Hi Meera,

For the electron at 1 µeV, use a bias gain of about $1\times10^5$, not the 745 from your WKB table. By gain I mean the transmission at 0.3 V divided by that at zero bias, at the same energy. The plot below gives the correction to WKB for your barrier (0.3 eV high at the source, 5 nm long, mass half the free-electron mass), from a one-band wave solution with abrupt ends. Your energy lies one decade off its left side, but the straight lines there carry you the rest of the way.

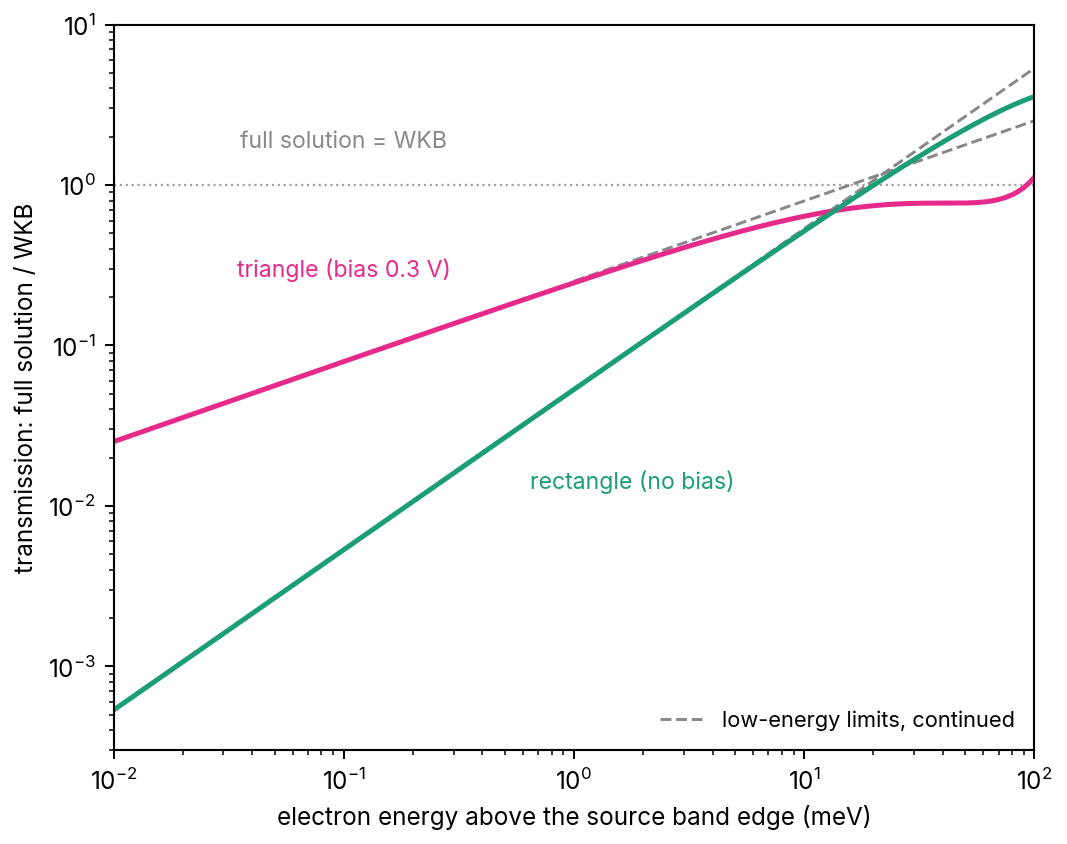

Follow the solid curves from the left edge to 1 meV, two decades in energy. Magenta climbs one decade and teal climbs two, so the corrections go as $\sqrt{E}$ and $E$, where $E$ is the energy above the source band edge.

The powers come from the wave numbers outside the barrier. Near the band edge, the transmission carries a factor $k_S k_D$, with $k_S$ in the source and $k_D$ in the drain. Without bias, both shrink as $\sqrt{E}$. With bias, the electron arrives in the drain with kinetic energy $E+qV$, so $k_D$ stays finite and only $k_S$ vanishes.

To get your number, read both curves at the left edge and divide magenta by teal. Going down one more decade multiplies that ratio by $\sqrt{10}$. Multiply by 745 and you should land near $10^5$. The gain grows without limit as $E\to0$, although both transmissions go to zero.

For the rest of your table, find where the solid curves cross. There the WKB gain is right, even though both WKB transmissions are too high: they are wrong by the same factor, which cancels. To the left of the crossing WKB understates the gain; to the right, up to the end of the plot, it overstates it.

The same rule covers your planned 1 mV run. As long as $E$ and $qV$ are both far below the barrier height, the barrier is still nearly a rectangle, and only $k_D$ needs changing. So take the teal value and multiply it by

$$\sqrt{1+\frac{qV}{E}}.$$

At 0.01 meV this is $\sqrt{101}\approx10$, which puts the new curve one decade above teal at the left edge. It has slope ½ well below 1 meV and merges with teal well above. Apply the result to the WKB transmission calculated at 1 mV.

One caution: these are gains at a single energy. Don't scale the room-temperature off-current by $10^5$, because most of that tunnelling is done by electrons much higher up the barrier.

Best,
Tomasz